Coulson–Longuet-Higgins integrals for bond orders and atom–atom polarizabilities

The electron distribution of a Hückel-type Hamiltonian can be written as an integral of its resolvent along the imaginary energy axis. The derivation below gives the bond order P_rs and the atom–atom polarizability π_rs in this form. It then evaluates both for the ortho, meta and para pairs of benzene in the Hückel model.

1. Premises and conventions

Orbitals. There are n real, orthonormal site orbitals, labelled r, s = 1 … n. The one-electron Hamiltonian H is a real symmetric n × n matrix. Its diagonal element H_ss is called α_s.

Levels. H has real orthonormal eigenvectors, of which the j-th has components C_rj and energy ε_j. The electrons are independent, and the lowest m levels hold two electrons each, while the others are empty.

Energy zero. The zero of energy lies strictly inside the HOMO–LUMO gap:

ε_1 ≤ … ≤ ε_m < 0 < ε_(m+1) ≤ … ≤ ε_n.   (1)

Bond order and population.

P_rs = 2 Σ_(j≤m) C_rj C_sj,   q_r = P_rr.   (2)

Here q_r counts electrons on site r; it is not a net charge.

Polarizability.

π_rs = ∂q_r/∂α_s,   (3)

with all other elements of H and the number of electrons held fixed. Its unit is an inverse energy. The symbol π without indexes is the circle number.

Resolvent. For complex energy z that is not an eigenvalue,

G(z) = (zI − H)⁻¹,   (4)

where I is the unit matrix and i is the imaginary unit. The variable y is a real energy, and ∫ dy without limits means the limit R → ∞ of the integral from −R to R. These symmetric limits matter for r = s, where G_rr(iy) falls off as 1/(iy).

2. Two forms of the resolvent

Spectral form. The matrix zI − H has the eigenvectors of H and the eigenvalues z − ε_j. Its inverse has the same eigenvectors and the reciprocal eigenvalues, so

G_rs(z) = Σ_j C_rj C_sj / (z − ε_j).   (5)

Thus G is symmetric, and its poles are at the orbital energies.

Determinant form. Let Δ(z) = det(zI − H). Let M_rs(z) be the cofactor, that is, (−1)^(r+s) times the determinant left when row r and column s are struck out of zI − H. The inverse of a matrix has the element M_sr/Δ in row r and column s. Since zI − H is symmetric, M_sr = M_rs, and

G_rs(z) = M_rs(z)/Δ(z).   (6)

The order of terms in the determinant fixes the sign. If the determinant and its cofactors are taken from H − zI instead, their ratio is an element of (H − zI)⁻¹ = −G.

3. Bond order as a contour integral

Let ρ be the largest |ε_j| and take R > ρ. The closed contour K runs up the imaginary axis from −iR to iR. It returns along the semicircle z = R exp(iθ), with θ going from π/2 to 3π/2. It is traversed counterclockwise and encloses the left half-disk.

By (1), the enclosed poles of (5) are those of the occupied levels. The residue of each term is C_rj C_sj, and degenerate levels add their residues. The residue theorem and (2) give

∮_K G_rs(z) dz = 2πi Σ_(j≤m) C_rj C_sj = πi P_rs.   (7)

Straight part. With z = iy and dz = i dy, it contributes i times the integral of G_rs(iy) from −R to R.

Semicircle. The definition (zI − H)G = I can be rearranged to

G = I/z + HG/z.   (8)

The first term contributes δ_rs ∫ dz/z. Since dz/z = i dθ on the semicircle, this is iπ δ_rs.

For the second term, (5) gives (HG)_rs = Σ_j ε_j C_rj C_sj/(z − ε_j). On the semicircle |z − ε_j| ≥ R − ρ. The Cauchy–Schwarz inequality gives Σ_j |C_rj C_sj| ≤ 1, because the rows of the orthogonal matrix C have unit length. Hence |(HG)_rs/z| ≤ ρ/[R(R − ρ)]. The path has length πR, so the contribution is at most πρ/(R − ρ) in magnitude, which tends to zero as R → ∞.

Adding the parts in this limit turns (7) into

πi P_rs = i ∫ G_rs(iy) dy + iπ δ_rs.

Division by πi gives the first result:

P_rs = δ_rs + (1/π) ∫ G_rs(iy) dy.   (9)

The term δ_rs is the contribution of the semicircle. It is absent for two different sites.

4. Polarizability as an integral

Change α_s by a small real amount η. The new Hamiltonian is H′ = H + ηE, where E has a 1 in position ss and zeros elsewhere. Let G′ = (zI − H′)⁻¹. Then

G′ − G = G′[(zI − H) − (zI − H′)]G = η G′EG.   (10)

The first equality follows by multiplying out: G′(zI − H)G = G′ and G′(zI − H′)G = G. The diagonal element of (10) is

G′_rr − G_rr = η G′_rs G_sr.   (11)

The gap must stay open at zero if (9) is to hold for H′ too. Let γ > 0 be the smallest |ε_j|. By Weyl's inequality, the perturbation ηE moves each ordered eigenvalue by at most |η|. For |η| < γ/2, m levels therefore remain below zero, n − m remain above it, and none comes closer to zero than γ/2. The number of electrons is unchanged, and (9) applies to both Hamiltonians. Subtracting the two forms of (9) for r = s removes the constant 1. With (11),

(q′_r − q_r)/η = (1/π) ∫ G′_rs(iy) G_sr(iy) dy.   (12)

The limit η → 0 may be taken inside the integral for the following reason. From (5) and the Cauchy–Schwarz inequality, |G_sr(iy)| ≤ 1/√(y² + γ²). In the same way, |G′_rs(iy)| ≤ 1/√(y² + γ²/4). The integrand of (12) is thus bounded by 1/(y² + γ²/4), which is integrable and independent of η. At each y, G′ tends to G because matrix inversion is continuous. Dominated convergence, the symmetry of G and definition (3) then give the second result:

π_rs = (1/π) ∫ G_rs(iy)² dy.   (13)

The square is that of the single element G_rs, not an element of the matrix G². By (6), both results can be written with determinants:

P_rs = δ_rs + (1/π) ∫ M_rs(iy)/Δ(iy) dy,
π_rs = (1/π) ∫ [M_rs(iy)/Δ(iy)]² dy.   (14)

The polarizability also has a closed-contour form. On the semicircle |G_rs|² ≤ 1/(R − ρ)², so the integral of G_rs² over that path is at most πR/(R − ρ)² in magnitude and vanishes as R → ∞. Therefore π_rs = (1/(πi)) ∮_K G_rs(z)² dz. This holds for every R > ρ, since enlarging K then crosses no pole.

5. Sum over orbitals and conservation of electrons

Sum over orbitals. Inserting (5) into (13) gives a double sum over levels j and k with the integrals

L_jk = ∫ dy / [(iy − ε_j)(iy − ε_k)].

The integrand decreases as 1/y², so the path can be closed by a large semicircle on either side without a further contribution. If both levels lie on the same side of zero, closing on the other side encloses no pole, and L_jk = 0. If ε_j < 0 < ε_k, closing on the left encloses ε_j, and

L_jk = (1/i) · 2πi/(ε_j − ε_k) = 2π/(ε_j − ε_k).

Each occupied–empty pair appears twice in the double sum, once in each order. Hence

π_rs = 4 Σ_(j≤m) Σ_(k>m) C_rj C_sj C_rk C_sk / (ε_j − ε_k).   (15)

For r = s the numerators are squares and the denominators are negative, so π_ss ≤ 0. To first order, raising α_s cannot increase the population of site s.

Conservation. Since G is symmetric, the sum of G_rs² over r is (G²)_ss, now an element of the matrix square. Differentiating (4) gives dG/dz = −G², so dG(iy)/dy = −iG(iy)² and G(iy)² = i dG(iy)/dy. The integral of this derivative is the difference of G at the two ends of the axis, where G vanishes. Therefore

Σ_r π_rs = 0.   (16)

Electrons gained by some sites are lost by others.

6. The resolvent of the benzene ring

The Hückel model of benzene has six equivalent, orthonormal π orbitals in a ring, numbered 1 to 6, and six π electrons. All α are equal and are taken as the zero of energy. Neighbouring orbitals are coupled by β < 0, and all other couplings are zero. Let b = −β > 0, so that neighbouring sites have H_rs = −b.

A vector with components exp(2πikr/6) is an eigenvector, because the sum of its two neighbouring components is 2 cos(πk/3) times the central one. The energies are −2b cos(πk/3), with k = 0, ±1, ±2, 3. In ascending order they are

−2b, −b, −b, b, b, 2b.

Six electrons fill the first three levels. Zero lies between −b and b, as (1) requires.

Write z = bw with w dimensionless. By the rotation and reflection symmetry of the ring, G_rs depends on the separation d of the two sites: d = 0 for the same site, 1 for ortho, 2 for meta and 3 for para. Let g_d = b G_rs. With these substitutions, the equation (zI − H)G = I becomes

w g_0 + 2g_1 = 1,
w g_1 + g_0 + g_2 = 0,
w g_2 + g_1 + g_3 = 0,
w g_3 + 2g_2 = 0.   (17)

Solve from the last line upwards:

g_2 = −(w/2) g_3,
g_1 = −w g_2 − g_3 = (w²/2 − 1) g_3,
g_0 = −w g_1 − g_2 = (w/2)(3 − w²) g_3.

The first line of (17) then reads g_3(−w⁴ + 5w² − 4)/2 = 1. Since w⁴ − 5w² + 4 = (w² − 1)(w² − 4), define D = (w² − 1)(w² − 4). This gives

g_0 = w(w² − 3)/D,
g_1 = (2 − w²)/D,
g_2 = w/D,
g_3 = −2/D.   (18)

In the notation of (6), the six eigenvalues give Δ = b⁶(w² − 1)²(w² − 4). The cofactor is b⁵(w² − 1) times the numerator in (18). One factor w² − 1 cancels between them.

On the imaginary axis w = it, with t = y/b real, and D = (t² + 1)(t² + 4). Let u = 1/(t² + 1) and v = 1/(t² + 4). Partial fractions give

g_0 = −(it/3)(2u + v),
g_1 = (1/3)(u + 2v),
g_2 = (it/3)(u − v),
g_3 = −(2/3)(u − v).   (19)

7. Integrals for the ring

For positive a and c with a ≠ c, partial fractions and ∫ dt/(t² + a²) = π/a give

∫ dt/[(t² + a²)(t² + c²)] = π(1/a − 1/c)/(c² − a²) = π/[ac(a + c)].   (20)

Writing t² = (t² + a²) − a² in the numerator gives

∫ t² dt/[(t² + a²)(t² + c²)] = π/c − πa/[c(a + c)] = π/(a + c).   (21)

Both formulas extend to a = c by continuity. With a and c equal to 1 or 2, they yield

∫ u² dt = π/2,   ∫ uv dt = π/6,   ∫ v² dt = π/16,
∫ t²u² dt = π/2,   ∫ t²uv dt = π/3,   ∫ t²v² dt = π/4.   (22)

Bond orders. Since G = g/b and dy = b dt, the factors of b cancel in (9). With ∫ u dt = π and ∫ v dt = π/2,

P_ortho = (1/3)(1 + 1) = 2/3,
P_meta = 0, because g_2 is odd in t,
P_para = −(2/3)(1 − 1/2) = −1/3.   (23)

Polarizabilities. In (13), G² dy = g² dt/b, so one factor 1/b remains. Squaring (19) and using (22) gives

π_ortho = (1/(9b))(1/2 + 2/3 + 1/4),
π_meta = −(1/(9b))(1/2 − 2/3 + 1/4),
π_para = (4/(9b))(1/2 − 1/3 + 1/16),
π_self = −(1/(9b))(2 + 4/3 + 1/4).   (24)

The meta element is negative because g_2 is imaginary on the axis and its square is therefore negative. The ortho and para elements come from real g and are positive. Each site has two ortho partners, two meta partners and one para partner, so (16) requires

π_self + 2π_ortho + 2π_meta + π_para = 0,

which the values in (24) satisfy.

The ortho, meta and para integrands of (13) are compared along the imaginary axis, drawn as g_d²/π against t = y/b, so that the signed area under each curve is bπ_rs for any b. The ortho and para curves have the same height at t = 0, but the para curve falls off faster and encloses the smaller area. The meta curve is zero at t = 0 and shallowly negative on both sides, which gives the small negative π_meta.

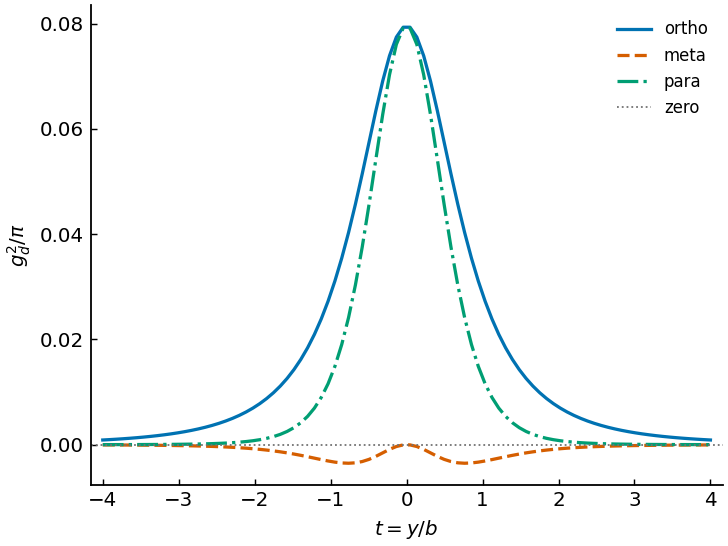

8. Numerical illustration: one perturbed site in benzene

Take an assumed coupling b = 2.5 eV. Let α_1 be lowered by an assumed 0.2 eV, with every other element of H unchanged. The first-order change in population is δq_r = π_r1 δα_1, where δα_1 = −0.2 eV. Equations (23) and (24) give:

Ortho (sites 2 and 6): P = 0.667, π = 0.0630 eV⁻¹, δq = −0.0126 electrons per site.

Meta (sites 3 and 5): P = 0, π = −0.00370 eV⁻¹, δq = 7.41 × 10⁻⁴ electrons per site.

Para (site 4): P = −0.333, π = 0.0407 eV⁻¹, δq = −0.00815 electrons.

The perturbed site itself has π = −0.159 eV⁻¹ and δq = 0.0319 electrons. In this model, lowering α_1 draws electrons to site 1 and to the meta sites, and removes them from the ortho and para sites. The largest loss per site is at the ortho positions. The six first-order changes add up to zero, as (16) requires.